# Optimal fitting window for growth stress from curvature data

**The annotated result.** A straight line is fitted to stress-thickness data in a window of width $w$. The data carry independent noise of standard deviation $S$ and have $n$ points per unit thickness. The slope, read as the growth stress at the window centre, has its smallest mean-square error at

$$w_*=\left[\frac{9\cdot40^2\,S^2}{n\,(\sigma'')^2}\right]^{1/7},$$

where $\sigma''$ is the second thickness derivative of the growth stress. The comments below take the phrases of this statement in turn.

## 1. On "stress-thickness" and "growth stress"

Let $h$ be the mean film thickness, that is, the deposited volume per unit area. This definition also holds while the film consists of islands. Tensile stress is positive, and the curvature $\kappa$ is positive when a tensile film bends the substrate.

The stress-thickness $F$ is the film force per unit width. Stoney's equation gives it as

$$F=\frac{M_s h_s^2}{6}\,\kappa ,$$

with $M_s$ the biaxial modulus and $h_s$ the thickness of the substrate. Its conditions are a film much thinner than the substrate, an elastic substrate that is isotropic in its plane, equibiaxial film stress and small deflections.

The growth stress is defined as the slope

$$\sigma(h)=\frac{dF}{dh}.$$

It differs from the mean stress $F/h$. Differentiation gives

$$\frac{d}{dh}\frac{F}{h}=\frac{1}{h}\left(\sigma-\frac{F}{h}\right),$$

so the mean stress is stationary where it equals the growth stress. Suppose that $F(0)=0$ and that $\sigma$ was smaller at all earlier thicknesses than at its peak. Then $F/h$, the average of $\sigma$ from 0 to $h$, is below $\sigma$ at the peak and is still rising there. The tensile peak meant here is the maximum of $\sigma$. On the curve $F(h)$ it is the point of steepest rise.

A seed layer whose force stays constant during the deposition adds a constant to $F$. The constant enters the intercept of the fitted line and leaves the slope unchanged.

## 2. On "independent noise"

The readings are

$$y_i=F(h_i)+e_i,\qquad \langle e_i\rangle=0,\qquad \langle e_ie_j\rangle=S^2\delta_{ij},$$

and the thicknesses $h_i$ are taken as known without error. The derivation uses these two moments of the noise and no particular distribution.

Stoney's equation is linear in $\kappa$. Curvature noise of standard deviation $s_\kappa$ therefore becomes

$$S=\frac{M_sh_s^2}{6}\,s_\kappa .$$

Thus $S$ has the unit of force per length, not of stress.

## 3. On "straight-line fit"

Let $h_0$ be the window centre and $x_i=h_i-h_0$. The $N$ readings are equally spaced by $1/n$ and placed symmetrically, so $\sum x_i=0$. Each reading is assigned a thickness interval $1/n$, which fixes the convention $w=N/n$.

Least squares minimises $\sum(y_i-a-bx_i)^2$. Setting the derivative with respect to $b$ to zero gives

$$\sum x_iy_i-a\sum x_i-b\sum x_i^2=0 .$$

The middle term vanishes by symmetry, and the slope is

$$b=\frac{\sum x_iy_i}{\sum x_i^2}.$$

This is a linear combination of the readings. Its error therefore splits into a part from the noise and a part from the bending of $F$:

$$b-\sigma(h_0)=\underbrace{\frac{\sum x_ie_i}{\sum x_i^2}}_{\text{noise}}+\underbrace{\frac{\sum x_iF(h_0+x_i)}{\sum x_i^2}-\sigma(h_0)}_{\text{bias }B}.$$

## 4. On the noise part

Since the noise is independent from point to point,

$$V=\frac{\sum x_i^2S^2}{\left(\sum x_i^2\right)^2}=\frac{S^2}{\sum x_i^2}.$$

For equally spaced, centred points the sum is

$$\sum x_i^2=\frac{N(N^2-1)}{12\,n^2}=\frac{nw^3}{12}\left(1-\frac1{N^2}\right).$$

With the premise $N^2\gg1$ the bracket becomes 1, and

$$V=\frac{12\,S^2}{n\,w^3}.$$

The cube has two sources. The number of points grows as $w$, and their mean squared distance from the centre grows as $w^2$.

## 5. On the bias part

Under the same premise the sums become integrals with $n\,dx$ points in $dx$. The mean slope is then

$$m=\frac{12}{w^3}\int_{-w/2}^{w/2}x\,F(h_0+x)\,dx .$$

Integrate by parts, with $\tfrac12(x^2-w^2/4)$ as the antiderivative of $x$. It vanishes at both ends of the window, so no boundary term remains:

$$m=\int_{-w/2}^{w/2}K(x)\,\sigma(h_0+x)\,dx,\qquad K(x)=\frac{6}{w^3}\left(\frac{w^2}{4}-x^2\right).$$

The fitted slope is thus, apart from noise, a weighted average of the growth stress. The weight $K$ is a parabola, which is largest at the centre and zero at the edges. Its moments are

$$\int K\,dx=1,\qquad \int Kx\,dx=0,\qquad \int Kx^2\,dx=6w^2\left(\frac1{48}-\frac1{80}\right)=\frac{w^2}{20}.$$

Now take $\sigma''$ as constant across the window:

$$\sigma(h_0+x)=\sigma(h_0)+\sigma'x+\tfrac12\sigma''x^2 .$$

The first term returns the wanted stress. The second drops out because $K$ is even. The third leaves

$$B=\frac{\sigma''}{2}\,\frac{w^2}{20}=\frac{\sigma''w^2}{40}.$$

This explains why the second derivative of the stress appears in the result and the first does not. In terms of the data, a parabolic part of $F$ does not disturb the slope at the centre, while a cubic part does.

If $\sigma''$ varies continuously across the window, Taylor's theorem with remainder replaces $\sigma''$ under the integral by its value at some intermediate point. The weight $Kx^2$ is nowhere negative, so the mean value theorem gives $B=\sigma''(\xi)\,w^2/40$ with $\xi$ in the window. The constant-$\sigma''$ premise amounts to setting $\sigma''(\xi)=\sigma''(h_0)$.

The sums can also be kept. With constant $\sigma''$ they give

$$B=\frac{\sigma''}{6}\frac{\sum x_i^4}{\sum x_i^2}=\frac{\sigma''w^2}{40}\left(1-\frac{7}{3N^2}\right),$$

which tends to the integral result for $N^2\gg1$.

## 6. On "at the window centre"

Suppose the same slope is assigned to the point $h_0+a$ instead. The stress there is $\sigma+\sigma'a+\tfrac12\sigma''a^2$, with all derivatives taken at $h_0$. The bias becomes

$$B(a)=\frac{\sigma''w^2}{40}-\sigma'a-\frac{\sigma''a^2}{2}.$$

At the leading edge of the growing film, $a=w/2$, this is

$$B(w/2)=-\frac{\sigma'w}{2}-\frac{\sigma''w^2}{10}.$$

The stress gradient now enters, and it does so in first order in $w$. The balance that leads to the seventh root belongs to the centre. A stress value assigned to the centre at $h_0$ can be computed once the film has grown to $h_0+w/2$.

## 7. On "mean-square error"

The noise part has zero mean and the bias is a fixed number, so their cross term averages to zero:

$$E(w)=\left\langle\left(b-\sigma(h_0)\right)^2\right\rangle=V+B^2=\frac{12S^2}{nw^3}+\left(\frac{\sigma''w^2}{40}\right)^2.$$

The first term falls with $w$ and the second rises. The premise $\sigma''\neq0$ is needed here, because without the second term $E$ would have no minimum at finite $w$.

## 8. On "smallest"

Differentiate and take out the common factor:

$$\frac{dE}{dw}=-\frac{36S^2}{nw^4}+\frac{4(\sigma'')^2w^3}{40^2}=\frac{1}{w^4}\left[\frac{4(\sigma'')^2w^7}{40^2}-\frac{36S^2}{n}\right].$$

The square bracket increases steadily with $w$. It is negative for small $w$, positive for large $w$ and zero once. That zero is therefore the global minimum over $w>0$:

$$w_*^7=\frac{36}{4}\,\frac{40^2\,S^2}{n(\sigma'')^2}=\frac{9\cdot40^2\,S^2}{n(\sigma'')^2}.$$

The units agree. $S^2$ is a squared stress times length squared, $1/n$ is a length, and $1/(\sigma'')^2$ is length to the fourth power over a squared stress. Their product is length to the seventh power.

## 9. On the balance at the optimum

The two errors are not equal at the minimum. Since $V\propto w^{-3}$ and $B^2\propto w^4$, the condition $dE/dw=0$ reads $\frac{V}{4}=\frac{B^2}{3}$. Hence

$$\frac{V}{B^2}=\frac43,\qquad E_*=\frac73B^2=\frac73\left(\frac{\sigma''w_*^2}{40}\right)^2.$$

Inserting $w_*$ shows how the smallest root-mean-square error scales:

$$\sqrt{E_*}\propto|\sigma''|^{3/7}\left(\frac{S^2}{n}\right)^{2/7}.$$

To halve this error by denser readings alone, with the window adjusted each time, $n$ must rise by the factor $2^{7/2}$, which is 11.3.

## 10. On the need to know $\sigma''$ beforehand

The formula asks for a derivative of the very quantity to be measured. The consequence of a poor estimate follows from the two powers of $w$. For a window $w=uw_*$,

$$\frac{E(uw_*)}{E_*}=\frac{4u^{-3}+3u^4}{7}.$$

If the estimate of $|\sigma''|$ is $q$ times the true value, then $u=q^{-2/7}$. For $q=2$ the window is too narrow, with $u$ equal to 0.820, and the root-mean-square error is 1.11 times its minimum. For $q=1/2$ the window is too wide, with $u$ equal to 1.22, and the factor is 1.12. A twofold error in the estimate thus costs less than a fifth in root-mean-square error, within the premises above.

## 11. On the tensile peak

At a smooth maximum of $\sigma$ with non-zero second derivative, $\sigma'=0$ and $\sigma''<0$. The bias $\sigma''w^2/40$ is then negative, so the fit on average underestimates the peak. The weighted average of comment 5 gives the same sign: it mixes the peak value with lower values on both sides.

A convenient model of the peak is

$$\sigma(h)=\sigma_p\exp\left[-\frac{(h-h_p)^2}{2b_p^2}\right],\qquad \sigma''(h_p)=-\frac{\sigma_p}{b_p^2}.$$

Its second derivative is not constant, so it also serves to test the premise of comment 5. With $v=w/b_p$, the average over $K$ is $m=\sigma_p\,g(v)$. To find $g$, use

$$\int_{-v/2}^{v/2}e^{-t^2/2}dt=\sqrt{2\pi}\,\operatorname{erf}\frac{v}{2\sqrt2},$$

and, by parts, $\int t^2e^{-t^2/2}dt=\int e^{-t^2/2}dt-v\,e^{-v^2/8}$ between the same limits. The result is

$$g(v)=\frac{6}{v^3}\left[\left(\frac{v^2}{4}-1\right)\sqrt{2\pi}\,\operatorname{erf}\frac{v}{2\sqrt2}+v\,e^{-v^2/8}\right].$$

The mean-square error for the full profile is $12S^2/(nw^3)+\sigma_p^2\,[g(v)-1]^2$.

## 12. Numerical illustration: copper islands coalescing on a ruthenium seed

Copper is plated on a ruthenium-seeded substrate at 0.2 nm/s, and the curvature is read 2 times per second. The substrate is 0.2 mm thick. The force in the seed is taken as constant. The remaining parameters describe a model and are assumed:

- substrate biaxial modulus $M_s$: 200 GPa, assumed
- curvature noise $s_\kappa$: 5 × 10⁻⁵ m⁻¹, assumed
- peak growth stress $\sigma_p$: 200 MPa, assumed
- peak width parameter $b_p$: 5 nm, assumed
- thickness at the peak $h_p$: 15 nm, assumed

**Inputs to the formula.** The point density is the reading rate divided by the growth rate, so $n$ is 10 nm⁻¹. Stoney's equation turns the curvature noise into $S$, which is 0.0667 N/m. The peak model gives $\sigma''$ as −8 MPa/nm².

**Window.** The optimal width $w_*$ is

**5.18 nm.**

Centred on the peak, this window lies wholly within the thickness range of the deposition. The film at its end is thinner than a thousandth of the substrate, in line with the thin-film condition of Stoney's equation.

**Errors.** The noise contributes a standard deviation $\sqrt V$ of 6.20 MPa. The bias $B$ is −5.37 MPa. Together they give a root-mean-square error of 8.20 MPa in the peak stress.

**Test of the premises.** Minimising the error of the full profile, with $g(v)$ in place of constant $\sigma''$, gives a window of 5.24 nm. It differs from $w_*$ by 1.3 percent. The nearest whole number of readings in $w_*$ is 52. Summing over these discrete readings of the full profile, without replacing sums by integrals, gives a root-mean-square error of 8.09 MPa, which differs from the value above by 1.2 percent. For this model peak, the constant second derivative and the integrals therefore suffice to set the window at that accuracy.

The plot below shows the noise part, the size of the bias and the root-mean-square error against the window width, with $n$ fixed at 10 nm⁻¹, $S$ at 0.0667 N/m, $\sigma_p$ at 200 MPa and $b_p$ at 5 nm. Noise dominates in narrow windows and bias in wide ones, with a shallow minimum of the total error at $w_*$. The error of the full profile nearly coincides with the constant-$\sigma''$ result around the minimum and falls below it in wide windows.

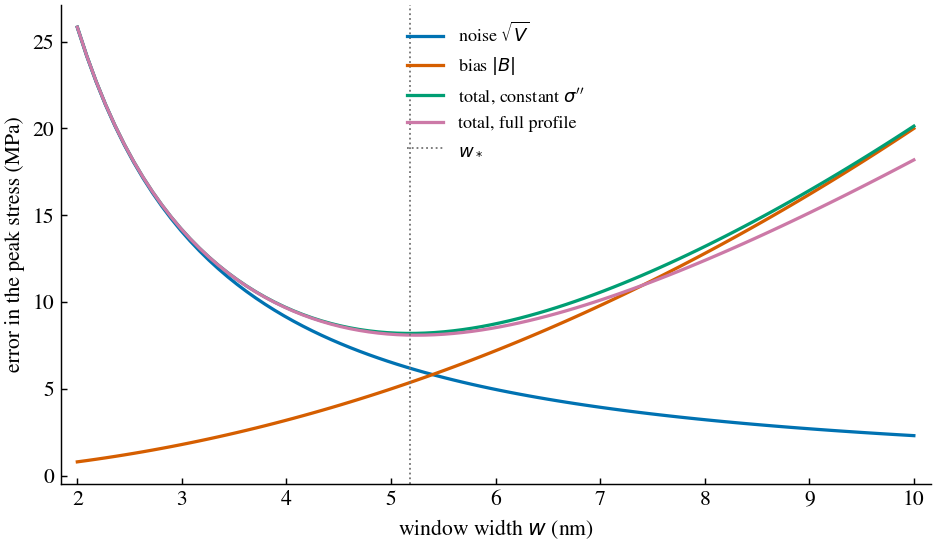

